# Logarithmic-mean permittivity of a graded dielectric

A planar dielectric whose relative permittivity changes linearly with depth has the same capacitance as a uniform film of equal thickness whose permittivity is the logarithmic mean of the two end values. The derivation first gives the capacitance for a general depth profile, then evaluates it for the linear one, and finally places the result between other means of the end values.

## Premises and conventions

The dielectric fills the region $0\le x\le t$ between two parallel metal electrodes. The following premises hold throughout.

1. All quantities depend on $x$ alone, and fringing fields at the lateral edges are left out of the model.
2. The fields are static, and the electric field inside each metal is zero.
3. The dielectric contains no free or trapped charge, either in its volume or at its boundaries.
4. The response is linear and local, with field and displacement both along $x$:
$$D(x)=\varepsilon_0\,k(x)\,E(x).$$
5. The relative permittivity $k(x)$ is positive on the whole interval and does not depend on the field.

SI units are used. The field is $E=-d\phi/dx$, where $\phi$ is the electrostatic potential. The voltage is the potential drop across the dielectric,
$$V=\phi(0)-\phi(t)=\int_0^t E(x)\,dx .$$
The electrode at $x=0$ carries the free charge $\sigma$ per unit area, and the electrode at $x=t$ carries $-\sigma$. The capacitance per unit area is $C=\sigma/V$.

The equivalent oxide thickness, EOT, is the thickness of a uniform reference layer that has the same capacitance per unit area. The relative permittivity of this reference layer is fixed by convention at $k_{\mathrm{ref}}=$ 3.9. The definition therefore reads
$$C=\frac{\varepsilon_0 k_{\mathrm{ref}}}{\mathrm{EOT}} .$$

## Capacitance for a general profile

Gauss's law for the displacement in one dimension is $dD/dx=\rho_{\mathrm{free}}$. By premise 3 the right-hand side vanishes inside the dielectric, so $D$ has one value at all depths. A flat Gaussian box that encloses the surface of the electrode at $x=0$ has zero displacement on its metal side and $D$ on its dielectric side. Hence
$$D=\sigma .$$

The constitutive relation then gives the field,
$$E(x)=\frac{\sigma}{\varepsilon_0 k(x)} .$$
The field is thus inversely proportional to the local permittivity. Integration over the thickness gives
$$V=\frac{\sigma}{\varepsilon_0}\int_0^t\frac{dx}{k(x)},
\qquad
\frac{1}{C}=\frac{1}{\varepsilon_0}\int_0^t\frac{dx}{k(x)} .$$

This is the series law for capacitors in continuous form: a slice of thickness $dx$ contributes $dx/(\varepsilon_0 k)$ to the inverse capacitance. Comparison with the definition of EOT yields
$$\mathrm{EOT}=k_{\mathrm{ref}}\int_0^t\frac{dx}{k(x)} .$$

An effective permittivity is defined by $C=\varepsilon_0 k_{\mathrm{eff}}/t$. It follows that
$$\frac{1}{k_{\mathrm{eff}}}=\frac1t\int_0^t\frac{dx}{k(x)},
\qquad
\mathrm{EOT}=\frac{k_{\mathrm{ref}}\,t}{k_{\mathrm{eff}}} .$$
The quantity averaged over depth is $1/k$, so $k_{\mathrm{eff}}$ is the harmonic mean of the profile over position.

## The linear profile

Now let the permittivity run linearly from $k_1$ at $x=0$ to $k_2$ at $x=t$:
$$k(x)=k_1+(k_2-k_1)\frac{x}{t},\qquad k_1,k_2>0 .$$
For a composition ramp this form follows if the composition is linear in $x$ and the permittivity is linear in the composition. These two conditions are sufficient, and the derivation uses the resulting profile $k(x)$ alone.

Take $k_1\ne k_2$ first. The profile is then strictly monotonic, and $k$ itself can serve as the integration variable. From
$$dk=\frac{k_2-k_1}{t}\,dx$$
one obtains
$$\int_0^t\frac{dx}{k(x)}
=\frac{t}{k_2-k_1}\int_{k_1}^{k_2}\frac{dk}{k}
=\frac{t\,\ln(k_2/k_1)}{k_2-k_1} .$$
The equivalent oxide thickness and the effective permittivity are therefore
$$\boxed{\;\mathrm{EOT}=k_{\mathrm{ref}}\,t\,\frac{\ln(k_2/k_1)}{k_2-k_1},
\qquad
k_{\mathrm{eff}}=L(k_1,k_2)=\frac{k_2-k_1}{\ln(k_2/k_1)}\;}$$
The function $L$ is the logarithmic mean of its two arguments.

For equal end values, set $k_2=k_1(1+z)$ and let $z\to0$. Then
$$L=\frac{k_1 z}{\ln(1+z)}\longrightarrow k_1 ,$$
because $\ln(1+z)/z\to1$. With $L(k_1,k_1)=k_1$ the formula includes the uniform film.

Exchange of $k_1$ and $k_2$ reverses the sign of both numerator and denominator of $L$. The capacitance is therefore the same whichever end of the ramp faces a given electrode.

## Position among the means

Three other means of the end values serve for comparison:
$$A=\frac{k_1+k_2}{2},\qquad
G=\sqrt{k_1k_2},\qquad
H=\frac{2k_1k_2}{k_1+k_2} .$$
They are the arithmetic, geometric and harmonic means. Their order relative to $L$ becomes visible with the variable
$$u=\frac12\ln\frac{k_2}{k_1},$$
for which $k_1=Ge^{-u}$ and $k_2=Ge^{u}$. Substitution gives
$$A=G\cosh u,\qquad
L=G\,\frac{\sinh u}{u},\qquad
H=\frac{G}{\cosh u} .$$

The factor in $L$ is itself an average,
$$\frac{\sinh u}{u}=\int_0^1\cosh(us)\,ds .$$
For $u\ne0$ and $0<s<1$, the integrand satisfies $1<\cosh(us)<\cosh u$, since $\cosh$ increases with the magnitude of its argument. Integration preserves these strict inequalities, so $1<\sinh u/u<\cosh u$. Multiplication by $G$, together with $1/\cosh u<1$, gives
$$H<G<L<A\qquad(k_1\ne k_2).$$
All four means coincide when $k_1=k_2$.

Two consequences concern the design of a stack. First, insertion of the arithmetic mean $A$ into $k_{\mathrm{ref}}t/k$ underestimates the EOT of a ramp with unequal ends. Second, consider an abrupt bilayer made of two uniform films, each of thickness $t/2$, with permittivities $k_1$ and $k_2$. Its inverse effective permittivity is
$$\frac1t\left(\frac{t}{2k_1}+\frac{t}{2k_2}\right)=\frac1H .$$
Since $H<L$, the linear ramp has a smaller EOT than this bilayer at the same total thickness.

The distance from the arithmetic mean can be expressed through the contrast
$$\delta=\frac{k_2-k_1}{k_2+k_1}=\tanh u .$$
Division of $L$ by $A$ gives
$$\frac{L}{A}=\frac{\tanh u}{u}=\frac{\delta}{\operatorname{artanh}\delta} .$$
The series $\operatorname{artanh}\delta=\delta+\delta^3/3+\delta^5/5+\dots$ then leads to
$$\frac{L}{A}=1-\frac{\delta^2}{3}-\frac{4\delta^4}{45}+O(\delta^6).$$
The difference between the two means thus begins at second order in the contrast.

## An energy argument for the upper bound

The inequality $k_{\mathrm{eff}}\le A$ also follows from the field energy, without evaluation of the logarithm. Consider trial fields $E_{\mathrm{tr}}(x)$ that satisfy the voltage condition $\int_0^tE_{\mathrm{tr}}\,dx=V$, and assign to each the energy per unit area
$$W[E_{\mathrm{tr}}]=\frac{\varepsilon_0}{2}\int_0^t k\,E_{\mathrm{tr}}^2\,dx .$$
The Cauchy–Schwarz inequality, applied to the functions $\sqrt{k}\,E_{\mathrm{tr}}$ and $1/\sqrt{k}$, states that
$$V^2\le\left(\int_0^t k\,E_{\mathrm{tr}}^2\,dx\right)
\left(\int_0^t\frac{dx}{k}\right).$$
Division by the second integral and use of the expression for $C$ give
$$W[E_{\mathrm{tr}}]\ge\frac12CV^2 .$$
Equality requires $\sqrt{k}\,E_{\mathrm{tr}}$ to be proportional to $1/\sqrt{k}$. This means that $kE_{\mathrm{tr}}$ is constant, which is the condition of constant displacement.

The uniform trial field $E_{\mathrm{tr}}=V/t$ satisfies the voltage condition. For the linear profile its energy is
$$W=\frac{\varepsilon_0V^2}{2t^2}\int_0^t k(x)\,dx=\frac{\varepsilon_0AV^2}{2t} .$$
The bound $\varepsilon_0AV^2/(2t)\ge\varepsilon_0k_{\mathrm{eff}}V^2/(2t)$ then gives $k_{\mathrm{eff}}\le A$. The arithmetic mean thus belongs to a field that is uniform, whereas the actual field is redistributed toward low permittivity and has a lower energy at the same voltage.

## Field, potential and bound charge

With $\sigma=\varepsilon_0LV/t$, the field inside the ramp is
$$E(x)=\frac{V}{t}\,\frac{L}{k(x)} .$$
The average field $V/t$ occurs where $k(x)=L$. The potential drop accumulated between the first electrode and depth $x$, as a fraction of $V$, is
$$\frac{\phi(0)-\phi(x)}{V}
=\frac{\ln[k(x)/k_1]}{\ln(k_2/k_1)} .$$
This expression comes from the integral used for the EOT with its upper limit moved from $t$ to $x$.

Half of the voltage has dropped where $\ln[k(x)/k_1]=\tfrac12\ln(k_2/k_1)$, that is, where $k(x)=G$. Solving the linear profile for the corresponding depth gives
$$\frac{x_{1/2}}{t}=\frac{\sqrt{k_1k_2}-k_1}{k_2-k_1}
=\frac{\sqrt{k_1}}{\sqrt{k_1}+\sqrt{k_2}} .$$
The last step cancels the common factor $\sqrt{k_2}-\sqrt{k_1}$. For $k_1<k_2$ this depth is less than $t/2$, so the low-permittivity half of the film carries more than half of the voltage.

The field varies although there is no free charge in the film, because the polarization varies. From $P=D-\varepsilon_0E=\sigma(1-1/k)$, the bound charge density is
$$\rho_{\mathrm b}=-\frac{dP}{dx}
=-\frac{\sigma}{k(x)^2}\,\frac{k_2-k_1}{t} .$$
It equals $\varepsilon_0\,dE/dx$, as Gauss's law for the total charge requires. Its integral over the film is $-\sigma(1/k_1-1/k_2)$. The bound sheet charges at the two surfaces are $-P(0)$ and $+P(t)$, with sum $\sigma(1/k_1-1/k_2)$. The total bound charge is therefore zero.

## Laminate with many steps

A composition ramp can be replaced by $N$ uniform sublayers of thickness $t/N$, each with the permittivity of the ramp at the sublayer's midpoint:
$$m_j=k_1+(k_2-k_1)\frac{j-\frac12}{N},\qquad j=1,\dots,N .$$
The series law gives its equivalent thickness as
$$\mathrm{EOT}_N=k_{\mathrm{ref}}\,\frac{t}{N}\sum_{j=1}^N\frac1{m_j} .$$
This is a Riemann sum for a continuous integrand, so $\mathrm{EOT}_N$ tends to the EOT of the ramp as $N\to\infty$.

The sign of the difference at finite $N$ can be determined sublayer by sublayer. Let $q=|k_2-k_1|/N$ be the nonzero permittivity change across one sublayer. The average of $1/k$ over the corresponding piece of the ramp is
$$\frac1q\ln\frac{m_j+q/2}{m_j-q/2}
=\frac2q\operatorname{artanh}\frac{q}{2m_j}>\frac1{m_j} .$$
The argument $q/(2m_j)$ lies between 0 and 1 because $m_j-q/2$ is a permittivity on the ramp and hence positive. The inequality follows from $\operatorname{artanh}z>z$ for $0<z<1$, which the positive terms of its series show. Summation over the sublayers gives $\mathrm{EOT}_N<\mathrm{EOT}$. The midpoint laminate thus approaches the ramp from below.

## Sensitivity to the end values

At fixed $t$, the logarithm of EOT depends on the end values through $-\ln L$. Differentiation gives
$$\frac{\partial\ln\mathrm{EOT}}{\partial\ln k_1}
=-\frac{L-k_1}{k_2-k_1},
\qquad
\frac{\partial\ln\mathrm{EOT}}{\partial\ln k_2}
=-\frac{k_2-L}{k_2-k_1} .$$
To obtain the first expression, write $\ln\mathrm{EOT}=\ln[\ln(k_2/k_1)]-\ln(k_2-k_1)+\text{const}$ for $k_2>k_1$. Its derivative with respect to $k_1$, multiplied by $k_1$, is
$$-\frac1{\ln(k_2/k_1)}+\frac{k_1}{k_2-k_1}
=\frac{-L+k_1}{k_2-k_1} .$$
The second expression follows in the same way, and the symmetry of $L$ extends both to $k_2<k_1$.

The two sensitivities add to $-1$. This agrees with the scaling of the series law: multiplication of the entire profile by a factor divides EOT by that factor. Both sensitivities are negative because $L$ lies between the end values.

For $k_1<k_2$, the inequality $L<A$ implies $L-k_1<k_2-L$. Equal small fractional changes of the end values therefore alter EOT more at the high-permittivity end. For equal small absolute changes the order is reversed. With $s=x/t$, the derivatives of $\int_0^1ds/k$ have magnitudes $\int_0^1(1-s)k^{-2}ds$ for $k_1$ and $\int_0^1s\,k^{-2}ds$ for $k_2$. Their difference is
$$\int_0^{1/2}(1-2s)\left[\frac1{k(s)^2}-\frac1{k(1-s)^2}\right]ds>0,$$
where $k(s)$ denotes the permittivity at $x=st$. The bracket is positive because $k$ increases with $s$.

## Numerical illustration: a ramp from Al₂O₃ to TiO₂

Consider a model composition ramp from Al₂O₃ to TiO₂ with thickness $t=$ 5 nm. Its end permittivities are assumed to be $k_1=$ 9 and $k_2=$ 60, and the permittivity is assumed to vary linearly between them. The results below belong to this model. The logarithmic mean is
$$L=\frac{k_2-k_1}{\ln(k_2/k_1)}=26.9,$$
and the equivalent oxide thickness is
$$\mathrm{EOT}=\frac{k_{\mathrm{ref}}\,t}{L}=0.725\ \mathrm{nm}.$$
The corresponding capacitance per unit area is 0.0476 F/m².

The same total thickness and end permittivities give the following comparison.

| Description of the film | Effective permittivity | EOT (nm) |
|---|---:|---:|
| Uniform film with the arithmetic mean | 34.5 | 0.565 |
| Linear ramp | 26.9 | 0.725 |
| Abrupt bilayer with equal thicknesses | 15.7 | 1.25 |

The ratio $L/A$ is 0.779. A midpoint laminate of ten sublayers has an EOT of 0.721 nm, which lies below the value for the ramp as derived.

The end permittivity $k_2$ is varied in the plot of the four means, while $k_1$ is held at 9. The curves nearly coincide where $k_2$ is close to $k_1$ and spread apart as $k_2$ grows, with the linear ramp always between the geometric and the arithmetic mean. The vertical line marks the model ramp with $k_2=$ 60.

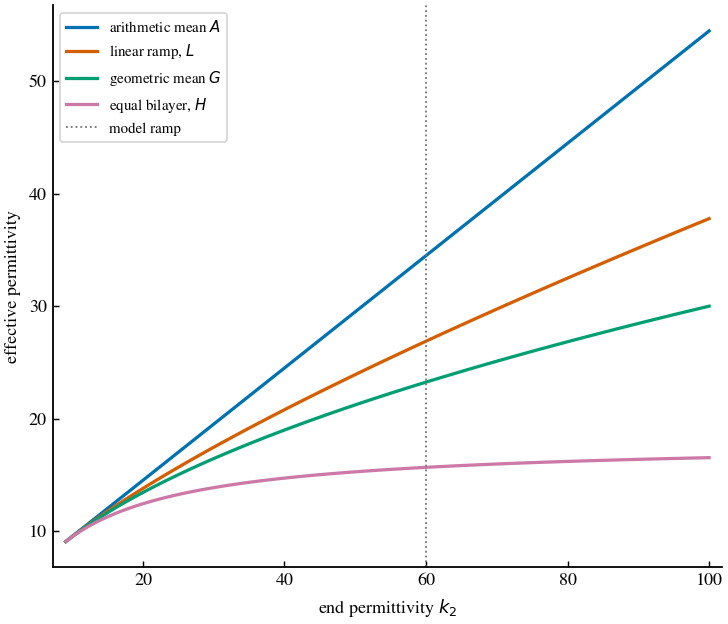

For a potential drop of 1 V, the field is 0.597 V/nm at the end with permittivity $k_1$ and 0.0896 V/nm at the end with permittivity $k_2$. Half of the voltage drops within the first 1.40 nm. The logarithmic sensitivities of EOT to $k_1$ and $k_2$ are −0.351 and −0.649, respectively.

The model ramp therefore acts as a uniform film of permittivity 26.9, the logarithmic mean of its end values, with an EOT of 0.725 nm.